# Ozone-limited resist stripping under a spinning water film

Water is fed near the centre of a resist-coated wafer at volume rate $Q$ and flows outward over it. The wafer turns at angular speed $\omega$, and ozone gas lies above the water. How fast does the resist recede at radius $r$? One velocity mode and one concentration site are enough to answer.

**Premises.**

- The film is thin, steady and axisymmetric. It rotates with the wafer and loses no water.
- Radial flow is set by centrifugal force and viscosity. Inertia of the radial flow, Coriolis force and gas drag are left out.
- Ozone diffuses across the film with diffusivity $D$. Radial diffusion and ozone decomposition in the water are left out.
- The free surface is held at concentration $C_s$. The resist consumes ozone on arrival, so the concentration there is zero.
- Removing unit volume of resist consumes $N$ moles of ozone. The receding resist does not disturb the film.

Height above the resist is $z$, the film thickness is $h(r)$, and $\eta=z/h$.

## Step 1: one velocity mode

The radial velocity $u$ obeys

$$\nu\,\frac{\partial^2u}{\partial z^2}+\omega^2r=0,$$

with $u=0$ at the resist and $\partial u/\partial z=0$ at the free surface. Here $\nu$ is the kinematic viscosity. Take the single mode

$$u=a\,\varphi(\eta),\qquad \varphi=\eta-\tfrac12\eta^2,$$

which meets both boundary conditions. Multiply the force balance by $\varphi$ and integrate over the film:

$$\frac{\nu a}{h^2}\int_0^1(1-\eta)^2d\eta=\omega^2r\int_0^1\varphi\,d\eta .$$

Both integrals equal $1/3$, so $a=\omega^2rh^2/\nu$. Because $\varphi''=-1$, this mode satisfies the force balance at every height, not just on average.

**Predict:** the same $Q$ crosses every circle around the centre. Does the film thicken or thin outward?

The flow through a circle of radius $r$ is

$$Q=2\pi r\,h\,\frac a3=\frac{2\pi\omega^2r^2h^3}{3\nu},$$

and therefore

$$h=\left(\frac{3\nu Q}{2\pi\omega^2r^2}\right)^{1/3}.$$

The film thins as $r^{-2/3}$.

## Step 2: one concentration site

Place one site at mid-height, $\eta=1/2$, with concentration $c$. The gas-side boundary $C_s$ lies a distance $h/2$ above it, and the resist, at zero concentration, lies $h/2$ below.

**Predict:** water is moving past the resist. Must the flow enter the steady ozone flux?

The flow between the resist and the surface $\eta=\text{const}$ is

$$2\pi r\,h\,a\int_0^\eta\varphi\,d\eta'=3Q\left(\frac{\eta^2}{2}-\frac{\eta^3}{6}\right),$$

which does not depend on $r$. No water crosses such a surface, so water at mid-height stays at mid-height as the film thins. At the site $u=3a/8$, and the ozone balance is

$$\frac{3a}{8}\frac{dc}{dr}=\frac{D}{(h/2)^2}\,(C_s-2c).$$

The constant $c=C_s/2$ solves it. The flow then drops out, and the flux into the resist is

$$J=D\,\frac{C_s/2}{h/2}=\frac{DC_s}{h}.$$

Dividing by $N$ gives the removal speed:

$$\boxed{v=\frac{DC_s}{Nh}=\frac{DC_s}{N}\left(\frac{2\pi\omega^2r^2}{3\nu Q}\right)^{1/3}}$$

Thus $v\propto\omega^{2/3}r^{2/3}Q^{-1/3}$.

## Step 3: what if the feed carries no ozone?

The constant solution needs $c=C_s/2$ from the start. Suppose instead that $c=0$ at an entry radius $r_0$.

**Predict:** will the strip rate near the entry lie above or below the boxed formula?

Insert $a$ and use $h^{-4}\propto r^{8/3}$. Integrating the site balance from $r_0$ gives

$$c=\frac{C_s}{2}\left(1-e^{-G}\right),\qquad G(r)=\frac{8D\nu}{\omega^2h(r)^4}\left[1-\left(\frac{r_0}{r}\right)^{8/3}\right].$$

The strip rate is the boxed speed times $1-e^{-G}$. It starts below the formula and approaches it as $G$ grows. The fractional shortfall is $e^{-G}$.

## Step 4: two points on one wafer

Let the wafer turn at 300 rad/s with a feed of 0.15 cm³/s. The model uses these assumed parameters:

- $\nu$ = 1 mm²/s
- $D$ = 2 × 10⁻⁹ m²/s
- $C_s$ = 1 mol/m³
- $N$ = 10⁵ mol/m³
- $r_0$ = 5 mm

**Predict:** the outer point lies at 7 times the radius of the inner one. Is its strip rate larger by that same factor?

| Radius (mm) | Film thickness (µm) | Boxed speed (nm/s) |
|---|---|---|
| 20 | 12.6 | 1.59 |
| 140 | 3.44 | 5.82 |

The speed ratio is 3.66, the radius ratio raised to the power $2/3$. The thinner outer film offers ozone a shorter path.

For an ozone-free feed, the one-site shortfall at the inner point is 0.0979 %. At the outer point it is smaller still. With these parameters the boxed formula therefore describes both points to within the inner shortfall.

The strip rate for an ozone-free feed starts from zero at the entry radius and has all but joined the boxed speed by the inner point, at 20 mm. Both rates are plotted against radius, with $\omega$ = 300 rad/s, $Q$ = 0.15 cm³/s and the assumed parameters listed above held fixed.

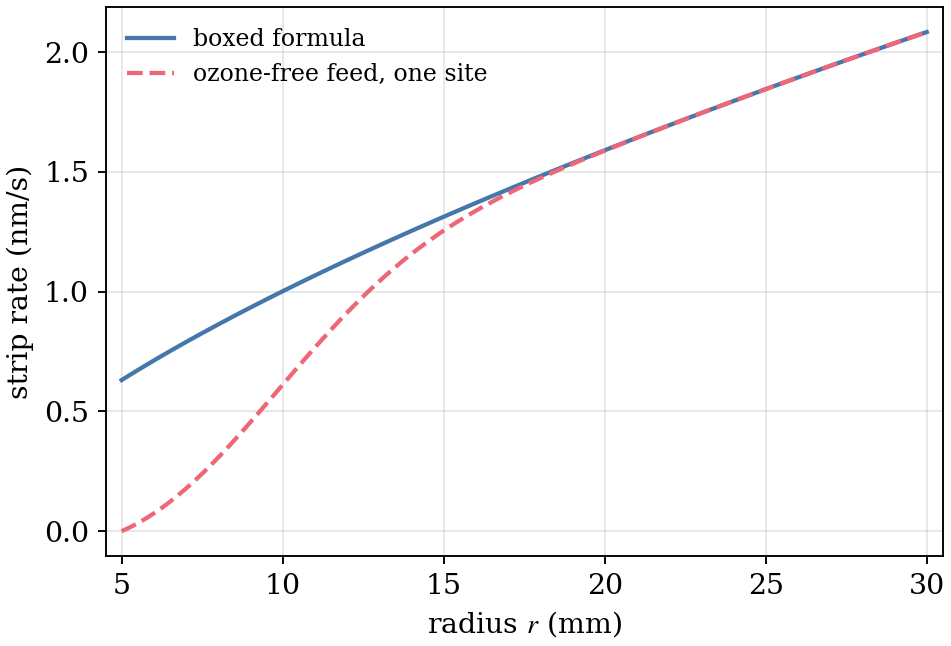

## Step 5: compare with the full film

**Predict:** one site replaced a continuous profile. Which of its results survive when sites are added?

Divide the film into $n$ equal layers, with sites at $\eta=j/n$. The profile $c_j=jC_s/n$ has zero second difference, so it is steady. Its flux into the resist is

$$J=D\,\frac{C_s/n}{h/n}=\frac{DC_s}{h}$$

for every $n$. In the continuous film, $C=C_s\eta$ likewise has no curvature and is constant along each streamline. It solves

$$u\left(\frac{\partial C}{\partial r}\right)_{\eta}=\frac{D}{h^2}\frac{\partial^2C}{\partial\eta^2}.$$

The one-site model thus gives the same developed strip rate as the general statement, without discretisation error.

The approach to that rate does depend on $n$. A deviation from the linear profile with shape $g(\eta)$ obeys

$$g''+\lambda\varphi g=0,\qquad g(0)=g(1)=0,$$

and decays as $e^{-3\lambda G/64}$. One site gives $\lambda=8/(3/8)=64/3$, which returns $e^{-G}$. With 40 layers the smallest value is $\lambda$ = 27.0, so even the slowest deviation decays faster than the one-site model says. By the inner point it has shrunk to 0.0158 % of its entry amplitude.

## Check yourself

The feed rate $Q$ is doubled. By what factor must $\omega$ change to keep the developed strip rate at every radius?

**Answer.** The speed depends on $\omega^2/Q$, so $\omega$ must rise by $\sqrt2$. The thickness $h$ is then unchanged, but $\omega^2$ has doubled, so $G$ is halved. For an ozone-free feed, the one-site shortfall at the inner point becomes 3.13 %. The developed rate is restored, but the film needs a longer path to reach it.